**Image-plane theorem for the capacitance of quantum metal electrodes**

A plate capacitor made of two classical conductors has the capacitance per area ε₀/d, where d is the distance between the two charged faces. In a quantum metal the added charge is spread over a layer, so the position of the face has to be derived. For two thick planar jellium electrodes whose electron densities do not overlap, the result is

C = ε₀/(d − x₁ − x₂).

Here d is the vacuum gap between the edges of the positive backgrounds, and x₁ and x₂ are the centroids of the induced charges. Each centroid is measured from the background edge of its own electrode and counted positive towards the other electrode.

**1. Geometry, signs and premises**

The z axis is normal to the electrodes. The background of electrode 1 fills z < 0, and that of electrode 2 fills z > d. The elementary charge is e > 0, so an electron has charge −e. The electrostatic potential is φ and the field is E = −dφ/dz. All charges and capacitances are per unit area.

The reference state has both electrodes uncharged. The symbol δ marks the change from this state when electrode 1 receives the charge δσ. The derivation uses five premises.

(a) Planar jellium. The backgrounds are uniform and fixed, and all densities depend on z alone. The induced charge density δρ(z) is therefore purely electronic.

(b) Thick electrodes. Each electrode is treated as a half-space. Deep inside it the density returns to its neutral bulk value, δφ tends to a constant, and both δE and zδE tend to zero.

(c) No overlap. There is a plane z = m in the gap that separates the electrons of electrode 1 from those of electrode 2. No electrons cross it. The electrons on one side act on those on the other side through the mean electrostatic field alone.

(d) Equilibrium within each electrode. Each electrode has one electrochemical potential, and the temperature is fixed.

(e) Linear response. The induced densities are proportional to δσ.

By (c), the induced charge splits into two parts, δρ₁ for z < m and δρ₂ for z > m.

**2. Charge balance**

Gauss's law in one dimension reads

d(δE)/dz = δρ/ε₀.  (1)

Integrate it through the whole structure. The field vanishes at both ends by (b), so the total induced charge is zero. Electrode 2 therefore carries −δσ.

Now integrate (1) from deep inside electrode 1 to the plane m. The enclosed charge is δσ, which gives

δE(m) = δσ/ε₀.  (2)

By (e), the two densities can be written as

δρ₁(z) = δσ f₁(z),  δρ₂(z) = −δσ f₂(z),

where f₁ and f₂ each integrate to 1. Neither function needs to be positive everywhere. The centroids are

x₁ = ∫ z f₁(z) dz,  x₂ = ∫ (d − z) f₂(z) dz.  (3)

The factor d − z in the second definition makes x₂ positive when the centroid lies in the gap.

**3. The terminal voltage and the electrostatic potential**

A voltage source sets a difference of electrochemical potentials, so the link to φ has to be shown. Let φ₁ and φ₂ be the potentials deep inside the electrodes. The electrochemical potential of electrode i is

μ̃ᵢ = μᵢ − eφᵢ,

where μᵢ is the bulk chemical potential measured from the local electrostatic energy −eφᵢ. The voltage of electrode 1 relative to electrode 2 is

V = −(μ̃₁ − μ̃₂)/e = φ₁ − φ₂ − (μ₁ − μ₂)/e.

In jellium, μᵢ is a function of the bulk density and the temperature. Charging changes neither of them deep inside a thick electrode, so δμᵢ = 0 and

δV = δφ₁ − δφ₂.  (4)

The electrostatic capacitance δσ/(δφ₁ − δφ₂) is therefore equal to the terminal capacitance δσ/δV.

The reference voltage V₀ follows from the work functions. In the uncharged state the field at m is zero, and both electrodes share the vacuum level −eφᵥ = −eφ(m). With the work function Φᵢ = −eφᵥ − μ̃ᵢ, the voltage is V₀ = (Φ₁ − Φ₂)/e. For two identical surfaces V₀ = 0.

**4. The potential drop on the side of electrode 1**

The drop from the interior of electrode 1 to the plane m is the integral of the field. Integration by parts gives

δφ₁ − δφ(m) = ∫₋∞ᵐ δE dz = [z δE]₋∞ᵐ − ∫₋∞ᵐ z (dδE/dz) dz.

The boundary term at −∞ vanishes by (b), and the one at m equals mδσ/ε₀ by (2). In the last integral, (1) replaces the derivative of the field by δρ₁/ε₀, and (3) then gives δσ x₁/ε₀. Hence

δφ₁ − δφ(m) = δσ (m − x₁)/ε₀.  (5)

The whole profile f₁ enters through its first moment. Two profiles with the same centroid give the same potential drop, whatever their widths.

Equation (5) also holds for any other plane z of the charge-free region around m, if there is such a region:

δφ(z) = δφ₁ − δσ (z − x₁)/ε₀.

Extend this straight line towards electrode 1. It reaches the interior value δφ₁ at z = x₁. Seen from the gap, the electrode thus acts on a uniform field like a classical conductor with its face at x₁. In this sense z = x₁ is the image plane of electrode 1.

**5. The side of electrode 2 and the capacitance**

The same integration from m into electrode 2 gives

δφ(m) − δφ₂ = ∫ₘ^∞ δE dz = −m δσ/ε₀ − (1/ε₀) ∫ₘ^∞ z δρ₂ dz.

By (3), the mean of z over f₂ is d − x₂. Since δρ₂ = −δσ f₂, the last term equals +δσ(d − x₂)/ε₀, and

δφ(m) − δφ₂ = δσ (d − x₂ − m)/ε₀.  (6)

Add (5) and (6). The auxiliary position m cancels:

δφ₁ − δφ₂ = δσ (d − x₁ − x₂)/ε₀.  (7)

With (4), and for d > x₁ + x₂, the capacitance per area is

C = δσ/δV = ε₀/(d − x₁ − x₂).  (8)

This is the image-plane theorem.

**6. Each centroid belongs to one surface**

Equation (8) would be of little use if x₁ changed with the gap or with the metal on the other side. Premise (c) excludes this, as the following argument shows.

Consider the field that electrode 2 produces at the electrons of electrode 1. All charge of electrode 2 lies to the right of m. A planar charge s produces a field of magnitude |s|/(2ε₀) on either side, however it is spread along z. For s = −δσ, the field to its left is +δσ/(2ε₀). It is uniform and contains neither d nor f₂.

In the reference state electrode 2 is neutral and produces no field to the left of m. It can shift the potential there by a constant, which leaves the electron density of electrode 1 unchanged at fixed charge.

The density f₁ is therefore the response of a single surface that carries the charge δσ in the uniform field δσ/(2ε₀). The same argument applies to electrode 2. As long as the premises hold, x₁ and x₂ can be found from two separate surface calculations and used for every gap.

**7. Check with an electrode that can be solved directly**

A Thomas–Fermi electrode with a hard wall tests the sign of the correction. Its electrons are confined to z < 0, and their local chemical potential μ(n) depends on the local density n. Let u(z) = δφ(z) − δφ₁ be the potential relative to the interior. Equilibrium requires μ(n) − eφ to be uniform, so to first order

μ′ δn = e u,  δρ = −e δn = −ε₀u/λ²,  with λ² = ε₀μ′/e² and μ′ = dμ/dn > 0.

Poisson's equation becomes d²u/dz² = u/λ². The solution that vanishes deep inside is proportional to exp(z/λ). The field at the wall must equal δσ/ε₀, which fixes the amplitude:

u(z) = −(λδσ/ε₀) exp(z/λ),  f₁(z) = (1/λ) exp(z/λ).

The centroid is x₁ = ∫₋∞⁰ (z/λ) exp(z/λ) dz = −λ. It lies inside the metal. For two such electrodes, (8) gives C = ε₀/(d + 2λ).

The direct sum of the potential drops confirms this. Each electrode contributes |u(0)| = λδσ/ε₀, and the gap contributes dδσ/ε₀. The total is (d + 2λ)δσ/ε₀, as the theorem requires.

A negative x₁ + x₂ thus lowers the capacitance below ε₀/d. When electrons can spill into the vacuum, the centroid can lie outside the background edge, and a positive x₁ + x₂ raises the capacitance above ε₀/d.

**8. Consequences for reading capacitance data**

Write S = x₁ + x₂. The inverse of (8) is

1/C = d/ε₀ − S/ε₀.  (9)

At fixed surfaces, 1/C is a straight line in d with slope 1/ε₀. Its extrapolation reaches zero at d = S. The electrode correction is thus a constant shift of the apparent thickness. Relative to the classical value C₀ = ε₀/d, the change is

C/C₀ − 1 = S/(d − S).  (10)

For fixed S > 0 this fraction grows as the gap shrinks.

The gap d is varied in the plot of C/C₀ − 1 from (10), with S held fixed at two assumed values, 0.16 nm and −0.16 nm. The outward shift raises the capacitance above the classical value, and the inward shift lowers it. Both changes grow in magnitude as the gap shrinks, and the outward shift has the larger effect at every gap shown.

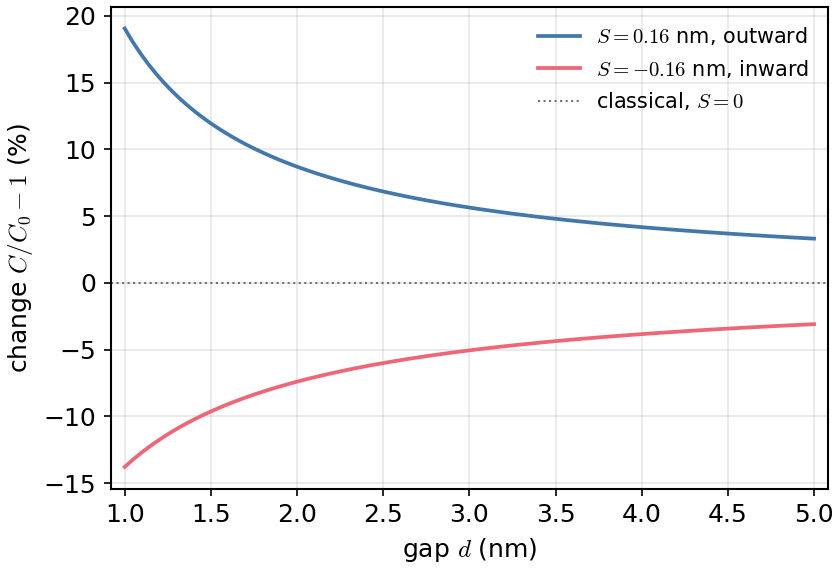

Equation (9) also shows how the correction enters a series model. Each surface adds the term −xᵢ/ε₀ to the inverse capacitance. An inward centroid acts as a positive capacitor in series. An outward centroid gives a negative term.

**9. The first correction at finite charge**

Steps 2 to 5 used linearity solely to make the centroids independent of the charge. For a finite charge σ, let X(σ) be the outward centroid of the induced charge on a surface that carries σ. For two identical electrodes, one carries σ and the other −σ, so

V = σ [d − X(σ) − X(−σ)]/ε₀.

Assume that X is smooth, with X(σ) = x + aσ + bσ² up to second order. The terms in a cancel, and to this order

V = σ (d − 2x − 2bσ²)/ε₀,  dV/dσ = (d − 2x − 6bσ²)/ε₀.

The inverse differential capacitance of a symmetric pair therefore has no term linear in σ. At σ = 0 it reduces to (8).

**10. Numerical illustration: aluminium electrodes with a vacuum gap**

Two identical Al(100) electrodes are modelled as jellium half-spaces with d = 2 nm between their background edges. The outward centroid of each is assumed to be x₁ = x₂ = 0.08 nm. The capacitance below is that of this model. Since the surfaces are identical, V₀ = 0.

First, test the no-overlap premise. The compiled work function of Al(100) is 4.31 eV (Tran 2019). Assume that the barrier outside each isolated electrode is flat, starts at the background edge and lies Φ above the Fermi level. At zero temperature, every occupied state then decays in the vacuum at least as fast as exp(−κz), with

κ = √(2mΦ)/ħ = 10.6 nm⁻¹,

where m is here the electron mass. The electron density is the sum of the squared amplitudes. From the background edge to the middle of the gap, a distance d/2, it falls at least by the factor exp(−κd) = 5.8 × 10⁻¹⁰. The model sets this remainder to zero and places the separating plane at mid-gap.

The distance between the image planes is

d − x₁ − x₂ = 1.84 nm.

Equation (8) gives

C = 0.00481 F/m²,

compared with the classical C₀ = 0.00443 F/m². By (10), the increase is 8.70 %.

At an applied voltage of 10 mV, the linear result gives the charge σ = CV = 4.81 × 10⁻⁵ C/m². This corresponds to 3.00 × 10¹⁰ elementary charges per cm². The field between the two charge layers is σ/ε₀ = 5.43 × 10⁶ V/m.

A direct integration checks the use of the centroid. Give each induced charge a Gaussian profile centred on its image plane, with an assumed standard deviation of 0.1 nm. Integrating the resulting field across both charge layers and dividing by σ/ε₀ gives an effective gap of 1.840 nm, in agreement with d − x₁ − x₂.

The assumed centroid controls the correction. If each centroid is moved outward by a further 0.01 nm, also an assumed value, the capacitance of the model rises by another 1.10 %.